Dear Marta,

The stress in your (111) silver film on glass can be read from lattice spacings at several tilts, without a separately measured unstressed lattice parameter. Here is the evaluation as a problem with its full solution.

CONVENTIONS

Tensile stress and extension are positive. The tilt ψ is the angle between the film normal and the normal of the diffracting planes. S11, S12, S44 are the compliances and C11, C12, C44 the stiffnesses of the cubic crystal, referred to its cube axes. Shear follows the engineering convention, so that 2ε₂₃ = S44 σ₂₃ and S44 = 1/C44. Strains are small, and products of strains are dropped.

PROBLEM

A silver film of thickness 200 nm lies on glass. Every grain has a (111) plane parallel to the surface, and the grains are turned at random about the film normal. The film is under equal biaxial stress s: the stress is s in every in-plane direction, and the surface is free. The grains are taken to have the stiffnesses of bulk silver at room temperature (compiled values, Blaschke):

C11 = 123.99 GPa
C12 = 93.67 GPa
C44 = 46.12 GPa

Six reflections give the following spacings d, which are readings made up for this problem:

(1,1,1), along the film normal: d = 2.35550 Å
(3,1,1): d = 1.23104 Å
(2,2,0): d = 1.44400 Å
(2,0,0): d = 2.04428 Å
(3,1,−1): d = 1.23304 Å
(1,1,−1): d = 2.36224 Å

The indices are chosen so that the film normal is [111] itself. Thus (1,1,1) and (1,1,−1) are planes of the same family seen at different tilts.

(a) Derive the strain ε(ψ) along a direction tilted by ψ.
(b) Find the tilt at which the strain vanishes.
(c) Find the unstressed lattice parameter and the stress, with the standard error that follows from the scatter of the readings.
(d) Find the strains normal to and within the film, the biaxial modulus, and the elastic energy per unit area.
(e) Suppose that the reference lattice parameter were too large by 0.01 %. Compare the resulting error in s when s is found from the (1,1,1) reading at ψ = 0 alone with the error when it is found from the slope.
(f) Find the stress that would result if the slope were evaluated with the law for a (001) film.

SOLUTION

(a) The strain law

In the cube axes, Hooke's law for a cubic crystal can be written as

ε_ij = S12 (σ₁₁ + σ₂₂ + σ₃₃) δ_ij + ½ S44 σ_ij + J D_ij,
J = S11 − S12 − ½ S44.

Here D is the diagonal matrix with entries σ₁₁, σ₂₂, σ₃₃. To check this form, take i = j = 1: the coefficient of σ₁₁ is S12 + ½ S44 + J = S11, and σ₂₂ and σ₃₃ each have the coefficient S12. For i ≠ j the middle term remains and gives ε_ij = ½ S44 σ_ij, as the shear convention requires.

Let n = (1,1,1)/√3 be the film normal. Equal biaxial stress is

σ_ij = s (δ_ij − n_i n_j).

It gives s along any in-plane direction and no traction on the surface. Its trace is 2s. Since n₁² = n₂² = n₃² = 1/3, each diagonal entry in the cube axes is 2s/3. The matrix D is therefore (2s/3) times the unit matrix. This is the decisive step: the term that carries the cubic anisotropy J has become the same in all directions. The strain is

ε_ij = s [ (2 S12 + (2/3) J) δ_ij + ½ S44 (δ_ij − n_i n_j) ].

Now project on a unit vector m at angle ψ to n. The first bracket is multiplied by m·m = 1, and the second by 1 − (m·n)² = sin²ψ. Hence

ε(ψ) = s [ 2 S12 + (2/3) J + ½ S44 sin²ψ ].

At given stress, the slope against sin²ψ depends on S44 alone. The other compliances enter through the intercept.

The strain contains n but no in-plane crystal direction, so a grain turned about n has the same strain in the laboratory frame. Uniform stress s throughout the film therefore produces uniform strain, and neighbouring grains fit together without gaps. The uniform stress also satisfies equilibrium and leaves the surface free.

Consider a piece of film whose base and sides carry the displacements of this uniform strain. The three combinations C44, C11 − C12 and C11 + 2 C12 are positive for the stiffnesses above, so the elastic energy is positive definite. Kirchhoff's uniqueness theorem then says that the uniform state is the one solution for this piece. No averaging rule between grains is needed, and readings from different reflections belong on one line.

(b) The strain-free tilt

Write x = sin²ψ and

ε = s (K₀ + K₁ x), with K₀ = 2 S12 + (2/3) J and K₁ = ½ S44.

Inserting J gives

K₀ = (2/3)(S11 + 2 S12) − (1/3) S44.

Three equal normal stresses produce three equal normal strains. The ratio of strain to stress is S11 + 2 S12, and the ratio of stress to strain is C11 + 2 C12. These two sums are therefore reciprocals. With Q = C11 + 2 C12,

K₀ = 2/(3Q) − 1/(3 C44), K₁ = 1/(2 C44).

The whole law thus needs two elastic quantities, Q and C44. Their values give

Q = 123.99 GPa + 2 × 93.67 GPa = 311.33 GPa,
K₀ = −0.005086 GPa⁻¹,
K₁ = 0.01084 GPa⁻¹.

The strain vanishes at x₀ = −K₀/K₁, or

sin²ψ₀ = 2/3 − 4 C44/(3Q) = 0.4691,
ψ₀ = 43.2°.

The stress has cancelled. Whatever its value within the linear range, the spacing measured at ψ₀ is the unstressed spacing.

(c) Lattice parameter and stress

For planes (h,k,l), the angle to [111] in the cubic lattice obeys

cos²ψ = (h + k + l)² / [3 (h² + k² + l²)], x = 1 − cos²ψ.

The strain changes this angle by an amount of first order in strain. Since dε/dψ is itself of first order, the resulting change in ε is of second order and is dropped.

Each spacing is converted to a lattice parameter by a = d √(h² + k² + l²):

(1,1,1): x = 0, ψ = 0°, a = 4.07985 Å
(3,1,1): x = 8/33, ψ = 29.5°, a = 4.08290 Å
(2,2,0): x = 1/3, ψ = 35.3°, a = 4.08425 Å
(2,0,0): x = 2/3, ψ = 54.7°, a = 4.08856 Å
(3,1,−1): x = 8/11, ψ = 58.5°, a = 4.08953 Å
(1,1,−1): x = 8/9, ψ = 70.5°, a = 4.09152 Å

Let a_u be the unstressed lattice parameter. The strain is ε = (a − a_u)/a_u, so the law of part (a) becomes a straight line,

a = A + B x, A = a_u (1 + s K₀), B = a_u s K₁.

Least squares chooses A and B to minimise Σ(a − A − Bx)². Setting the derivatives with respect to A and B to zero gives, with x̄ and ā the means of the six values,

B = Σ(x − x̄)(a − ā) / X, X = Σ(x − x̄)²,
A = ā − B x̄.

The readings yield

x̄ = 0.4764, X = 0.5715,
B = 0.01323 Å,
A = 4.07980 Å.

The unstressed lattice parameter is the value of the line at x₀:

a_u = A + B x₀ = 4.08600 Å.

The stress follows from the slope:

s = B/(a_u K₁) = 2 C44 B/a_u
= 2 × 46.12 GPa × 0.01323 Å / 4.08600 Å
= 299 MPa.

The ångströms cancel and the stiffness supplies the unit of stress. The result is positive, so the film is in tension.

sin²ψ runs from 0, along the film normal, to 1, in the film plane, in the plot of the six lattice parameters a and the line a = A + B x, with A and B held at their fitted values. The readings of all the reflections lie close to this one rising line. At the strain-free tilt, sin²ψ₀ = 0.4691, the line passes through a_u = 4.08600 Å.

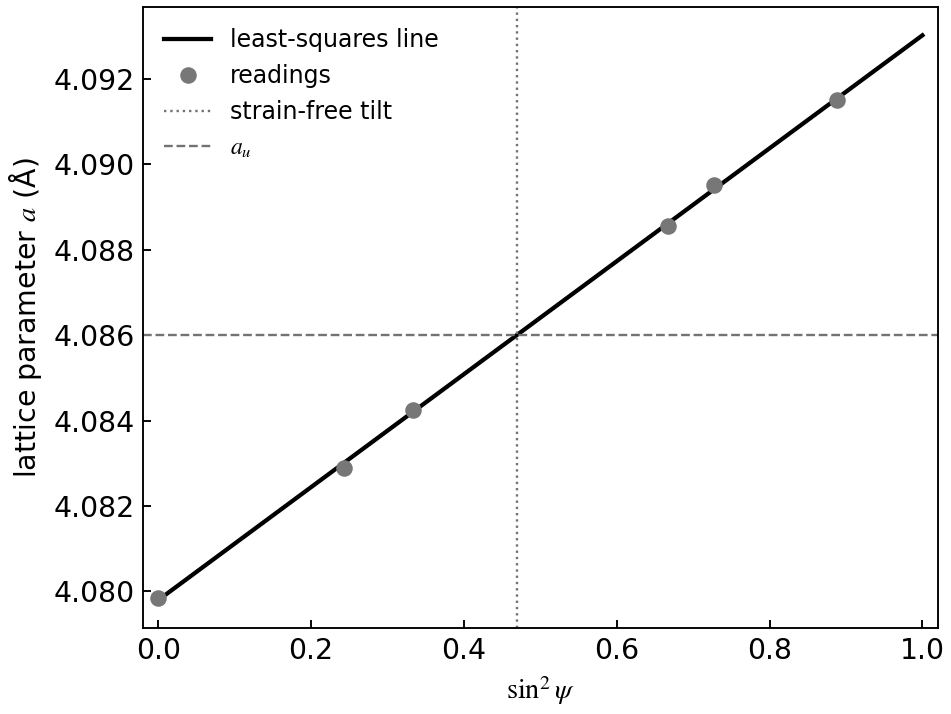

For the standard error, assume that the six values of a have independent errors with a common variance v. Since B is the sum of the values a weighted by (x − x̄)/X, its variance is v Σ(x − x̄)²/X² = v/X. Two parameters have been fitted to six values, so v is estimated by the sum of squared residuals divided by 4:

√v = 9.0 × 10⁻⁵ Å.

With a_u held at its fitted value and the stiffnesses taken as given, the standard error of the stress is

√(v/X)/(a_u K₁) = 2.7 MPa.

(d) Strains, biaxial modulus and energy

Along the film normal, x = 0:

ε⊥ = s K₀ = −0.00152.

Within the film, x = 1:

ε∥ = s (K₀ + K₁) = 0.00172.

The film is stretched in its plane and contracted along its normal. The biaxial modulus M is the ratio s/ε∥. From the forms in part (b), K₀ + K₁ = 2/(3Q) + 1/(6 C44), and therefore

M = 6 C44 Q/(Q + 4 C44) = 174 GPa.

The stiffnesses give the same stress back, which checks the signs and factors. In the cube axes the strain has equal diagonal entries e = ε∥ + (ε⊥ − ε∥)/3 and equal off-diagonal entries o = (ε⊥ − ε∥)/3. The stress entries are Q e on the diagonal and 2 C44 o off it:

Q e = 199 MPa, 2 C44 o = −99.5 MPa.

The normal stress on the surface is Q e + 2 (2 C44 o) = 0. The in-plane stress is Q e − 2 C44 o = 299 MPa, which is the s of part (c).

The elastic energy per unit volume is half the sum of the products σ_ij ε_ij. Two in-plane directions contribute s ε∥ each, and the normal direction contributes nothing because its stress is zero. The energy density is thus s ε∥ = s²/M. Multiplication by the thickness t gives the energy per unit area,

U = s² t/M = 0.103 J/m².

(e) An error in the reference lattice parameter

Let the reference be a_u (1 + δ), with δ = 0.01 %. If the (1,1,1) spacing at ψ = 0 is used alone, the apparent strain is

(1 + ε⊥)/(1 + δ) − 1 = ε⊥ − δ (1 + ε⊥)/(1 + δ).

To isolate the effect of the reference, take ε⊥ from the fitted line. Division by K₀ turns the apparent strain into a stress, whose error is

Δs = −δ (1 + ε⊥)/[(1 + δ) K₀] = 19.6 MPa.

It is positive because K₀ is negative.

If the slope is used with the same wrong reference, the stress becomes B/[a_u (1 + δ) K₁] = s/(1 + δ). Its error is

Δs = −s δ/(1 + δ) = −0.030 MPa.

In the first route the error of the reference competes with a small strain. In the second it rescales the result by a factor 1/(1 + δ). For these data the slope is the less sensitive route, and the strain-free tilt supplies its reference from the same readings.

(f) The slope of the wrong texture

For a (001) film, the film normal is a cube axis and the stress is diagonal with entries s, s, 0. The matrix D then equals the stress itself, so the J term no longer has the same value in all directions. Projection gives

ε₀₀₁(ψ) = s [ 2 S12 + (½ S44 + J) sin²ψ ] = s [ 2 S12 + (S11 − S12) sin²ψ ].

The stress (σ, −σ, 0) in the cube axes produces the strain (S11 − S12)(σ, −σ, 0), while the stiffnesses give σ = (C11 − C12) ε₁₁. Therefore S11 − S12 = 1/(C11 − C12). The ratio of the two slopes at equal stress is

(S11 − S12)/(½ S44) = 2 C44/(C11 − C12) = 3.04.

If the measured B were divided by the (001) factor, with a_u unchanged, the stress would come out as

B (C11 − C12)/a_u = 98.1 MPa

instead of 299 MPa. The texture must therefore be settled before the slope is converted into stress.

RESULT

The six made-up readings give s = 299 MPa with a standard error of 2.7 MPa, and an unstressed lattice parameter of 4.08600 Å. These values rest on equal biaxial stress, a perfect (111) fibre texture, linear elasticity and the bulk stiffnesses.

Yours,
Henrik